\section*{Comments on the farthest dopant under a mask edge}

\paragraph{The result under comment.} Antimony is placed in a window on a silicon strip and diffuses sideways beneath a mask. The strip has width $W$ and fills $0<y<W$, $z>0$. Its top surface is $z=0$, the mask edge is $x=0$, and the mask covers $x>0$. The dose $Q$ is a mean number of atoms per window area, $D$ is the diffusivity and $t$ the diffusion time. For a window that extends far into $x<0$, the probability that no atom has a coordinate larger than $x$ is
\begin{equation}
F(x)=e^{-M(x)},\qquad
M(x)=QW\sqrt{Dt}\;\mathrm{ierfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{result}
\end{equation}
The convention for the last function is
\begin{equation}
\mathrm{ierfc}(\xi)=\int_{\xi}^{\infty}\mathrm{erfc}(v)\,dv,\qquad
\mathrm{erfc}(v)=\frac{2}{\sqrt{\pi}}\int_v^{\infty}e^{-r^2}dr .
\label{convention}
\end{equation}
The abbreviations $s=\sqrt{Dt}$ and $\xi=x/(2s)$ are used throughout.

\paragraph{On ``Poisson population'': what is random.} Four premises carry the derivation.
\begin{enumerate}
\item At $t=0$ the window occupies $-L<x<0$, and the mask also covers $x<-L$. The number $N_0$ of atoms in the window is Poisson distributed with mean $m_0=QWL$.
\item Given $N_0$, the starting points are independent and uniform over the window area. All of them lie at the surface.
\item The atoms diffuse independently, with the same constant $D$ in all directions and without drift.
\item No atom passes the top surface or the side walls $y=0$ and $y=W$ during diffusion, and none is lost or added. The window is sealed after the dose has been placed.
\end{enumerate}
The limit $L\to\infty$ is taken at the end, at fixed $Q$. Until then all counts are finite.

\paragraph{On ``farther than $x$'': why one coordinate is enough.} An atom counts as farther than $x$ whatever its depth and its position across the strip. Let $P(x,y,z,t)$ be the probability density of one atom that started at $x_0$. It obeys $\partial P/\partial t=D\nabla^2P$. Define its marginal density along $x$ by
\begin{equation}
g(x,t)=\int_0^W\!dy\int_0^\infty\!dz\;P(x,y,z,t).
\end{equation}
Integration of the diffusion equation over the cross-section gives
\begin{equation}
\frac{\partial g}{\partial t}=D\frac{\partial^2 g}{\partial x^2}
+D\int_0^\infty\!dz\left[\frac{\partial P}{\partial y}\right]_{y=0}^{y=W}
+D\int_0^W\!dy\left[\frac{\partial P}{\partial z}\right]_{z=0}^{z=\infty}.
\end{equation}
The first bracket vanishes because the side walls carry no flux. The second vanishes because the top surface carries no flux and $P$ decays with its gradient at great depth. What remains is diffusion on a line from a point source at $x_0$:
\begin{equation}
g(x,t)=\frac{1}{2\sqrt{\pi}\,s}\exp\!\left[-\frac{(x-x_0)^2}{4s^2}\right].
\label{gauss}
\end{equation}
The starting depth has dropped out. Premise 2 may therefore be relaxed: any initial depth profile with the same dose per area leads to the same $M$.

\paragraph{On the chance for a single atom.} Integrate \eqref{gauss} from $x$ to infinity, with $r=(x'-x_0)/(2s)$ as the new variable. The probability that the atom ends beyond $x$ is
\begin{equation}
p(x\,|\,x_0)=\frac{1}{\sqrt{\pi}}\int_{(x-x_0)/(2s)}^{\infty}e^{-r^2}dr
=\frac12\,\mathrm{erfc}\!\left(\frac{x-x_0}{2s}\right).
\label{single}
\end{equation}
For $x=x_0$ this is $1/2$, as the symmetry of the Gaussian requires. The starting point is uniform over the window, so an atom picked without knowledge of its origin ends beyond $x$ with probability
\begin{equation}
p_L(x)=\frac1L\int_{-L}^{0}\frac12\,\mathrm{erfc}\!\left(\frac{x-x_0}{2s}\right)dx_0 .
\label{average}
\end{equation}

\paragraph{On the exponential: where it comes from.} Let $K$ be the number of atoms beyond $x$. Given $N_0=n$, each of the $n$ atoms lies beyond $x$ independently with probability $p_L$. The generating function of $K$ is then $(1-p_L+p_Lu)^n$. Averaging over the Poisson distribution of $N_0$ gives
\begin{equation}
\langle u^K\rangle=\sum_{n=0}^{\infty}e^{-m_0}\frac{m_0^n}{n!}\,(1-p_L+p_Lu)^n
=e^{-m_0p_L(1-u)} .
\label{thinning}
\end{equation}
This is the generating function of a Poisson variable with mean $M_L=m_0p_L$. Diffusion has moved the atoms, and the count beyond $x$ is still Poisson distributed. Setting $u=0$ selects the event $K=0$, whose probability is $e^{-M_L}$.

\paragraph{On ``volume integral of $C$'': the same number by another route.} The mean concentration $C$ is defined by the property that its integral over a region is the mean number of atoms there. Hence
\begin{equation}
M_L(x)=\int_x^\infty\!dx'\int_0^W\!dy\int_0^\infty\!dz\;C(x',z,t).
\label{volume}
\end{equation}
For the surface source of premise 2 the concentration is
\begin{equation}
C(x,z,t)=\frac{Q}{\sqrt{\pi}\,s}\,e^{-z^2/(4s^2)}\;
\frac12\left[\mathrm{erfc}\!\left(\frac{x}{2s}\right)-\mathrm{erfc}\!\left(\frac{x+L}{2s}\right)\right].
\label{concentration}
\end{equation}
The factor in $z$ and the factor in $x$ each solve the diffusion equation in one dimension, so their product solves it in two. The slope in $z$ vanishes at $z=0$, and nothing depends on $y$, so the walls carry no flux. As $t\to0$ the bracket with its factor $1/2$ tends to 1 inside the window and to 0 outside. The depth factor integrates to $Q$ at all times:
\begin{equation}
\int_0^\infty\frac{Q}{\sqrt{\pi}\,s}\,e^{-z^2/(4s^2)}\,dz=Q .
\end{equation}
Equation \eqref{concentration} therefore meets the initial condition too.

\paragraph{On the prefactor: the halves and the twos.} Insert \eqref{average} into $M_L=QWL\,p_L$ and substitute $v=(x-x_0)/(2s)$, so that $dx_0=-2s\,dv$. The limits $x_0=-L$ and $x_0=0$ become $v=\xi+\lambda$ and $v=\xi$, with $\lambda=L/(2s)$. The factor $1/2$ of \eqref{single} cancels the factor 2 of the substitution:
\begin{equation}
M_L(x)=QWs\int_{\xi}^{\xi+\lambda}\mathrm{erfc}(v)\,dv
=QWs\left[\mathrm{ierfc}(\xi)-\mathrm{ierfc}(\xi+\lambda)\right].
\label{finite}
\end{equation}
Integration by parts supplies a closed form. Since $v\,\mathrm{erfc}(v)\to0$ for $v\to\infty$,
\begin{equation}
\mathrm{ierfc}(\xi)=-\xi\,\mathrm{erfc}(\xi)+\frac{2}{\sqrt{\pi}}\int_\xi^\infty v\,e^{-v^2}dv
=\frac{e^{-\xi^2}}{\sqrt{\pi}}-\xi\,\mathrm{erfc}(\xi).
\label{closed}
\end{equation}
This vanishes for large argument. When $L\to\infty$, $m_0$ grows without bound and $p_L$ tends to zero, while their product tends to the finite value $M=QWs\,\mathrm{ierfc}(\xi)$. The exponential is continuous, so $e^{-M_L}\to e^{-M}$, which is \eqref{result}.

\paragraph{On a check by the flux.} The number beyond $x$ can grow in one way under premise 4: atoms cross the plane at $x$. In the limit $L\to\infty$ the depth-integrated concentration is $\frac12Q\,\mathrm{erfc}(\xi)$, and Fick's law demands
\begin{equation}
\frac{\partial M}{\partial t}=-DW\frac{\partial}{\partial x}\left[\frac Q2\,\mathrm{erfc}\!\left(\frac{x}{2s}\right)\right]
=\frac{DQW}{2\sqrt{\pi}\,s}\,e^{-\xi^2}.
\label{flux}
\end{equation}
Direct differentiation of $M$ agrees. From $\partial\xi/\partial s=-\xi/s$ and $\mathrm{ierfc}'=-\mathrm{erfc}$ follows
\begin{equation}
\frac{\partial M}{\partial s}=QW\left[\mathrm{ierfc}(\xi)+\xi\,\mathrm{erfc}(\xi)\right]=\frac{QW}{\sqrt{\pi}}\,e^{-\xi^2},
\end{equation}
and multiplication by $ds/dt=D/(2s)$ returns \eqref{flux}. A prefactor wrong by a factor of 2 would break this balance.

\paragraph{On ``distribution'': the part at the edge.} Let $X$ be the coordinate of the farthest atom. The events ``$X\le x$'' and ``no atom beyond $x$'' are the same, so $F$ is the distribution function of $X$. The derivation of \eqref{finite} nowhere used $x>0$. For negative coordinates, \eqref{closed} and $\mathrm{erfc}(-\xi)=2-\mathrm{erfc}(\xi)$ give
\begin{equation}
\mathrm{ierfc}(-\xi)=\mathrm{ierfc}(\xi)+2\xi .
\label{negative}
\end{equation}
Thus $M\to\infty$ for $x\to-\infty$ and $M\to0$ for $x\to+\infty$, and $F$ rises from 0 to 1. The probability that no antimony lies under the mask at $x>0$ is
\begin{equation}
F(0)=\exp\!\left(-\frac{QWs}{\sqrt{\pi}}\right).
\label{empty}
\end{equation}
The reach under the mask, $\max(X,0)$, has this probability concentrated at zero. For $x>0$ it has the density
\begin{equation}
f(x)=\frac{dF}{dx}=\frac{QW}{2}\,\mathrm{erfc}\!\left(\frac{x}{2s}\right)e^{-M(x)} .
\label{density}
\end{equation}
The integral of $f$ over $x>0$ is $1-F(0)$, so a histogram of reaches must keep the strips of zero reach to be normalised.

\paragraph{On reading $M$ as a probability.} $M$ is a mean count and may exceed 1. The probability of at least one atom beyond $x$ is $1-e^{-M}$, which is smaller than $M$ for every $M>0$. The position where $M=1$ is the quantile at which $F=1/e$; it is not the median. At the median, $M=\ln2$.

\paragraph{On quantiles: the profile alone does not fix the reach.} For $0<q<1$ let $x_q$ be the position with $F(x_q)=q$, and let $\xi_q=x_q/(2s)$. Taking the logarithm of \eqref{result} gives
\begin{equation}
\mathrm{ierfc}(\xi_q)=\frac{\ln(1/q)}{QWs}.
\label{quantile}
\end{equation}
The left side has the derivative $-\mathrm{erfc}(\xi_q)<0$ and runs from infinity to zero over the real line, so there is one solution. It lies under the mask if $\ln(1/q)<QWs/\sqrt{\pi}$. Two consequences follow.

First, a larger $W$ lowers the right side and raises $x_q$, although $C$ in \eqref{concentration} does not contain $W$. A wider strip holds more atoms, and their farthest member lies farther out.

Second, a longer time raises $\xi_q$ itself. Let $x_q>0$, and let the time grow from $t$ to $kt$ with $k>1$. Then
\begin{equation}
\frac{x_q(kt)}{x_q(t)}=\sqrt{k}\,\frac{\xi_q(kt)}{\xi_q(t)}>\sqrt{k}.
\label{faster}
\end{equation}
The quantile of the farthest atom moves faster than the diffusion length, so it is no fixed multiple of $\sqrt{Dt}$.

\paragraph{On ``fixed dose'': a fixed mean or a fixed count.} In \eqref{result} the mean dose is fixed and the number of atoms fluctuates. Suppose instead that each window receives the same whole number $N=QWL$ of atoms, with premises 2 to 4 unchanged. Then
\begin{equation}
F_N(x)=\left(1-\frac{M_L(x)}{N}\right)^{N}<e^{-M_L(x)},
\label{binomial}
\end{equation}
because $1-p<e^{-p}$ for $0<p<1$. For $L\to\infty$ at fixed $Q$, $N$ grows while $M_L$ tends to $M$, and $F_N\to e^{-M}$. The two meanings of a fixed dose therefore agree for a long window, and \eqref{binomial} gives the difference for a finite one.

\paragraph{A numerical illustration: antimony beneath a narrow mask.} Consider a model silicon strip of width $W=$ 50~nm with a window of length $L=$ 200~nm. The mean antimony dose is $Q=$ 0.1~nm$^{-2}$, and diffusion lasts 1000~s at constant temperature. The diffusivity is an assumed parameter, $D=$ 0.1~nm$^2$/s, so the results belong to the model. They are obtained in the following steps.
\begin{enumerate}
\item The diffusion length is $s=$ 10~nm, and $QWs=$ 50. By \eqref{result}, the mean number of atoms under the mask at $x>0$ is $M(0)=$ 28.2.
\item Equation \eqref{quantile} with $q=1/2$ gives $\xi_q=$ 1.38, so the median position of the farthest atom is 27.5~nm. For $q=1/20$ and $q=19/20$ the positions are 18.9~nm and 39.8~nm. The position with $M=1$ is 25.5~nm, short of the median.
\item At $x=$ 30~nm the mean count beyond is $M=$ 0.431. The probability that no antimony lies farther is 0.650, and that of at least one atom is 0.350.
\item The finite window lowers $M$ at the median by $QWs\,\mathrm{ierfc}(\xi_q+\lambda)=$ 6.7 × 10⁻⁵⁸. With a fixed count of 1000 atoms in place of the Poisson number, \eqref{binomial} changes the probability at the median from $1/2$ to 0.49988.
\item Four times the diffusion time doubles $s$ and moves the median to 62.2~nm. This is 2.26 times its former value, more than the factor 2 by which the diffusion length has grown, in accord with \eqref{faster}.

The plot below shows $F(x)$ from \eqref{result} for this strip, for one of width 500~nm, and for the original strip after 4000~s, with $Q=$ 0.1~nm$^{-2}$ and $D=$ 0.1~nm$^2$/s held fixed. Each curve crosses the horizontal line at the median position of the farthest atom. Both the wider strip and the longer time move the curve outward, and the longer time also broadens its rise.

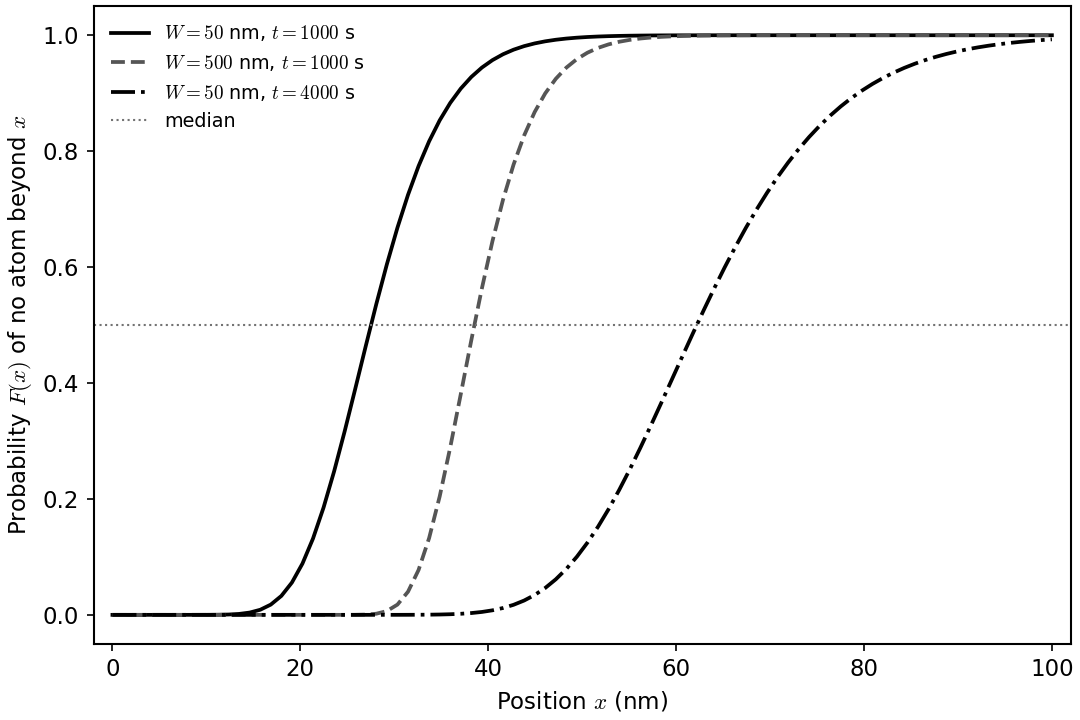

\end{enumerate}